# Initial susceptibility of a magnetic vortex in a disc

**Student:** My free layer is a CoFeB disc holding a vortex. I am told its initial susceptibility is

$$\chi=\frac{1}{N_x-\ell_{ex}^2/R^2},\qquad \ell_{ex}^2=\frac{2A}{\mu_0M_s^2}.$$

A vortex is not uniformly magnetised. Why should the demagnetising factor $N_x$ of a uniform disc appear at all?

**Lecturer:** Because of its rim charges, as we shall derive. First the premises.

1. The disc has radius $R$, thickness $L$ and volume $V=\pi R^2L$. The magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$, and $\mathbf m$ does not vary through the thickness.
2. The energy consists of exchange, with density $A|\nabla\mathbf m|^2$ summed over the three components of $\mathbf m$, magnetostatic energy, and Zeeman energy in a uniform in-plane applied field $H$ along $+y$. Anisotropy, spin torques and stray fields from other layers are set to zero.
3. The vortex is rigid: when its centre moves, its profile moves with it unchanged.

Let the centre sit at $(s,0)$, let $(\rho,\theta)$ be polar coordinates about that centre, and write $u=s/R$. For clockwise circulation,

$$\mathbf m=\big(g(\rho)\sin\theta,\,-g(\rho)\cos\theta,\,m_z(\rho)\big),\qquad g^2+m_z^2=1 .$$

Outside a core of radius $a$ we have $g=1$ and $m_z=0$. The core lies inside the disc, so $|s|+a<R$.

The susceptibility is defined with the applied field, $\chi=dM/dH$ at $H=0$, where $M=M_s\langle m_y\rangle$ is the volume-averaged magnetisation along the field.

## The mean magnetisation

**Student:** Then start with $M$. I have seen $M=M_s\,s/R$. It looks like a guess that happens to give zero at the centre and saturation at the edge.

**Lecturer:** It is the first term of an expansion. We need the distance $\rho_b(\theta)$ from the vortex centre to the rim. Solving $(s+\rho_b\cos\theta)^2+(\rho_b\sin\theta)^2=R^2$ for the positive root gives

$$\rho_b(\theta)=-s\cos\theta+\sqrt{R^2-s^2\sin^2\theta}.$$

Inside the core, the in-plane part averages to zero over $\theta$ whatever $g(\rho)$ is. We may therefore put $g=1$ everywhere when computing the average:

$$\langle m_y\rangle=-\frac{1}{\pi R^2}\int_0^{2\pi}\!d\theta\,\cos\theta\int_0^{\rho_b}\!\rho\,d\rho
=-\frac{1}{2\pi R^2}\int_0^{2\pi}\rho_b^2\cos\theta\,d\theta .$$

Squaring the root,

$$\rho_b^2=R^2+s^2\cos^2\theta-s^2\sin^2\theta-2s\cos\theta\sqrt{R^2-s^2\sin^2\theta}.$$

The first three terms are unchanged by $\theta\to\theta+\pi$, while $\cos\theta$ changes sign, so they integrate to zero. The last term leaves

$$\langle m_y\rangle=\frac{u}{\pi}\int_0^{2\pi}\cos^2\theta\,\sqrt{1-u^2\sin^2\theta}\;d\theta
=u-\frac{u^3}{8}+O(u^5).$$

The cubic coefficient follows from $\sqrt{1-x}=1-x/2+\dots$ and $\int_0^{2\pi}\cos^2\theta\sin^2\theta\,d\theta=\pi/4$. To first order, then, $M=M_s\,s/R$.

**Student:** And $\langle m_x\rangle$?

**Lecturer:** It vanishes. The rim distance $\rho_b$ is even in $\theta$ and $m_x$ is odd. A displacement along $x$ therefore magnetises the disc along $y$.

## Exchange

**Student:** Exchange resists twisting, so it should push the vortex back to the centre. Yet the formula has a minus sign, which makes the vortex softer.

**Lecturer:** Let us compute it. Outside the core, $\mathbf m$ is a unit vector whose direction turns with $\theta$, so $|\nabla\mathbf m|^2=|\nabla\theta|^2=1/\rho^2$. The core's own exchange energy is independent of $s$ by rigidity. The rest is

$$E_{ex}=AL\int_0^{2\pi}\!d\theta\int_a^{\rho_b}\frac{d\rho}{\rho}
=AL\int_0^{2\pi}\ln\frac{\rho_b(\theta)}{a}\,d\theta .$$

Pair opposite directions. Their rim distances multiply to

$$\rho_b(\theta)\,\rho_b(\theta+\pi)=R^2-s^2\sin^2\theta-s^2\cos^2\theta=R^2-s^2,$$

which does not depend on $\theta$. Integrating over half a turn,

$$E_{ex}=\pi AL\,\ln\frac{R^2-s^2}{a^2}
=E_{ex}(0)+\pi AL\ln(1-u^2).$$

The logarithm is negative for $u\ne0$: exchange energy falls as the vortex moves outward. Near the centre,

$$\frac{E_{ex}-E_{ex}(0)}{V}=-\frac{A}{R^2}u^2+O(u^4)
=-\frac12\mu_0M_s^2\,\frac{\ell_{ex}^2}{R^2}\,u^2+O(u^4).$$

**Student:** So my intuition failed because the twist is not created by the displacement?

**Lecturer:** Yes. The twist density $1/\rho^2$ travels with the centre. Moving the centre changes which part of that pattern the disc contains, and the integral over that part decreases.

## Magnetostatic energy

**Student:** Then something else must hold the vortex in place.

**Lecturer:** The magnetic charges do. There are three places to look for them.

*In the volume.* The in-plane part of $\mathbf m$ is tangential about the vortex centre, with a magnitude depending on $\rho$ alone. Its divergence is zero. Since $m_z$ does not depend on $z$, the total divergence is zero too.

*On the two faces.* The core produces charges $\pm M_sm_z$. Their self-energy is unchanged when the core moves rigidly.

*On the rim.* At the rim point $R(\cos\varphi,\sin\varphi)$ the outward normal is $\mathbf n=(\cos\varphi,\sin\varphi)$, and

$$\mathbf m=\frac{(R\sin\varphi,\;s-R\cos\varphi)}{\sqrt{R^2+s^2-2Rs\cos\varphi}} .$$

The products $R\sin\varphi\cos\varphi$ cancel in $\mathbf m\cdot\mathbf n$, so the surface charge density is

$$\sigma=M_s\,\mathbf m\cdot\mathbf n=\frac{M_s\,u\sin\varphi}{\sqrt{1+u^2-2u\cos\varphi}}
=M_su\sin\varphi+O(u^2).$$

**Student:** You have left out the interaction between the face charges and the rim charges.

**Lecturer:** It is zero. Reflect the charge distribution in the disc's midplane. The rim charges stay the same, and the face charges change sign because the top and bottom carry opposite charges. The reflection preserves distances, so the interaction energy must equal its own negative.

Now compare with a disc uniformly magnetised along $y$ with magnetisation $M$. Its rim charge is $M\sin\varphi$, and it has no other charge. With $M=M_su$ this equals the first-order vortex rim charge.

**Student:** Equal to first order in $u$. But you need the energy to second order. Don't the second-order charges matter?

**Lecturer:** The energy is quadratic in the charge, and the rim charge vanishes at $u=0$. A second-order charge must therefore multiply at least a first-order charge, which gives third order or higher. Third order cancels by symmetry: reflecting the in-plane field in $x$ and then reversing it maps displacement $u$ to $-u$, and the rim energy is the same for both.

**Student:** Does that operation really keep the circulation?

**Lecturer:** Take the clockwise field as a plain vector field. Reflecting it in $x$ makes it anticlockwise, and reversing it makes it clockwise again. The rim energy is quadratic in charge, so the reversal leaves it unchanged.

The magnetometric demagnetising factor $N_x$ is defined by the energy $\tfrac12\mu_0N_xM^2V$ of the uniformly magnetised disc. Hence

$$\frac{E_m-E_m(0)}{V}=\frac12\mu_0M_s^2N_xu^2+O(u^4).$$

That is where the uniform disc enters. The two magnetisation patterns differ, but their rim charges agree to the order required.

## The demagnetising factor

**Student:** I still need a value for $N_x$.

**Lecturer:** We get it from the charge energy

$$E=\frac{\mu_0}{8\pi}\iint\frac{\sigma\sigma'}{|\mathbf r-\mathbf r'|}\,dS\,dS',\qquad \sigma=M\sin\varphi .$$

Let $\psi=\varphi-\varphi'$. Two rim points at the same height are a distance $d=2R\sin(\psi/2)$ apart, with $0\le\psi\le2\pi$. At fixed $\psi$,

$$\int_0^{2\pi}\sin\varphi\,\sin(\varphi-\psi)\,d\varphi=\pi\cos\psi .$$

For the heights, a separation $\zeta=|z-z'|$ occurs with weight $2(L-\zeta)$:

$$\int_0^L\!\!\int_0^L\frac{dz\,dz'}{\sqrt{d^2+(z-z')^2}}
=2\int_0^L\frac{L-\zeta}{\sqrt{d^2+\zeta^2}}\,d\zeta
=2\left[L\,\mathrm{arsinh}\frac Ld-\sqrt{d^2+L^2}+d\right].$$

The two surface elements contribute $R^2$. Therefore

$$E=\frac{\mu_0M^2R^2}{4}\int_0^{2\pi}\cos\psi\left[L\,\mathrm{arsinh}\frac Ld-\sqrt{d^2+L^2}+d\right]d\psi .$$

Set this equal to $\tfrac12\mu_0N_xM^2\pi R^2L$. The integrand is symmetric about $\psi=\pi$, so with $\beta=L/R$ and $\delta=2\sin(\psi/2)$,

$$N_x=\frac1\pi\int_0^\pi\cos\psi\left[\mathrm{arsinh}\frac\beta\delta-\frac{\sqrt{\delta^2+\beta^2}-\delta}{\beta}\right]d\psi .$$

The dimensions enter through the aspect ratio $L/R$.

## Equilibrium and susceptibility

**Student:** Now add the field.

**Lecturer:** The Zeeman energy per volume is $-\mu_0M_sH\langle m_y\rangle$. Drop the constant energy at $u=0$, divide the total by $\mu_0M_s^2V$, and write $h=H/M_s$:

$$w(u)=\frac12Ku^2-hu+O(u^4)+O(hu^3),\qquad K=N_x-\frac{\ell_{ex}^2}{R^2}.$$

For $K>0$ the centred vortex is a minimum at zero field with respect to displacement. Setting $dw/du=0$ gives $u=h/K+O(h^3)$. Since $M=M_su+O(u^3)$,

$$\boxed{\chi=\left.\frac{dM}{dH}\right|_{H=0}=\frac1K=\frac{1}{N_x-\ell_{ex}^2/R^2}}$$

**Student:** You allowed the vortex to move along $x$. Perhaps it prefers to move along $y$ too.

**Lecturer:** Rotational symmetry makes the quadratic restoring energy $\tfrac12K(u_x^2+u_y^2)$. A displacement along $y$ produces a mean magnetisation along $x$, which does not couple to our field. The minimum therefore has $u_y=0$ at linear order in $h$.

**Student:** Would an anticlockwise vortex respond with the opposite sign?

**Lecturer:** Its displacement would be opposite, but its magnetisation would not. Reversing the circulation reverses the relation between $u$ and $\langle m_y\rangle$, and the field then drives $u$ the other way. Two sign changes leave $\chi$ unchanged.

## Extrapolating to the edge

**Student:** Then annihilation is simple. Put $s=R$ in the linear law and get

$$H_{an}^{lin}=M_sK=M_s\left(N_x-\frac{\ell_{ex}^2}{R^2}\right)=\frac{M_s}{\chi}.$$

**Lecturer:** That is the linear-extrapolation estimate of the annihilation field. Keep the word "extrapolation", because the derivation assumed small $u$.

**Student:** Is there a visible contradiction if I take $u=1$ literally?

**Lecturer:** There are two. First, put $u=1$ in the full integral for the mean magnetisation, with the in-plane profile continued to the rim:

$$\langle m_y\rangle=\frac1\pi\int_0^{2\pi}\cos^2\theta\,|\cos\theta|\,d\theta=\frac{8}{3\pi}.$$

This is 0.849, whereas the linear law gives 1. Second, a core of finite radius no longer fits inside the disc, and the term $\ln(1-u^2)$ in the exchange energy diverges. So $H_{an}^{lin}$ is a field scale fixed by the initial slope. It is not a calculated loss of stability.

## A vortex sensor in numbers

**Student:** Let me try it on a model CoFeB free layer.

**Lecturer:** Take $R$ = 150 nm and $L$ = 30 nm. The material parameters are assumed: $M_s$ = 1.2 × 10⁶ A/m, $A$ = 1.5 × 10⁻¹¹ J/m, and a core radius $a$ = 15 nm. Apply $\mu_0H$ = 5 mT along $y$.

**Student:** The results are:

| Quantity | Value |
|---|---|
| $N_x$ from the integral | 0.1017 |
| $\ell_{ex}$ | 4.07 nm |
| $\ell_{ex}^2/R^2$ | 7.37 × 10⁻⁴ |
| $\chi$ | 9.908 |
| $u=\chi H/M_s$ | 0.0329 |
| Displacement $s=uR$ | 4.93 nm |
| $\mu_0H_{an}^{lin}$ | 152 mT |

The stiffness $K$ is positive, and the displaced core fits inside the disc. Exchange raises $\chi$ above $1/N_x$ by 0.730 %.

**Lecturer:** Now convert this into a sensor signal. Suppose the reference layer is magnetised along $+y$ and the local tunnel conductance per area is $g_0(1+\Gamma m_y)$, with an assumed $\Gamma$ = 0.4. Integrating over the disc gives the conductance change relative to the centred vortex, whose conductance is $G_0=\pi R^2g_0$:

$$\frac{\Delta G}{G_0}=\Gamma\langle m_y\rangle=\Gamma\chi\frac{H}{M_s}.$$

**Student:** That is 1.31 % at 5 mT. The cubic term in $\langle m_y\rangle$ lowers the mean magnetisation at this displacement by a fraction $u^2/8$, or 0.0135 %.

**Lecturer:** These values belong to the model disc with its assumed parameters. Within it, the field moves the vortex by 4.93 nm, and the rim charges supply the restoring force.

How does the initial susceptibility change if we choose another disc size? The curves show $\chi$ against the radius $R$ for thicknesses $L$ of 15, 30 and 60 nm, with $M_s$ and $A$ held at their assumed values. A wider disc responds more strongly at fixed thickness, and a thinner one responds more strongly at fixed radius.

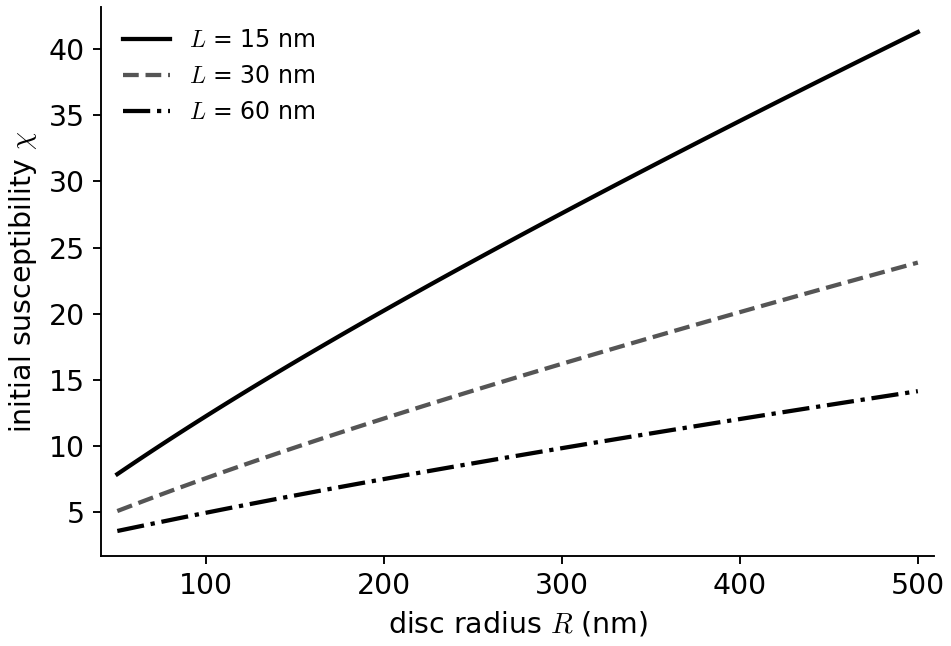

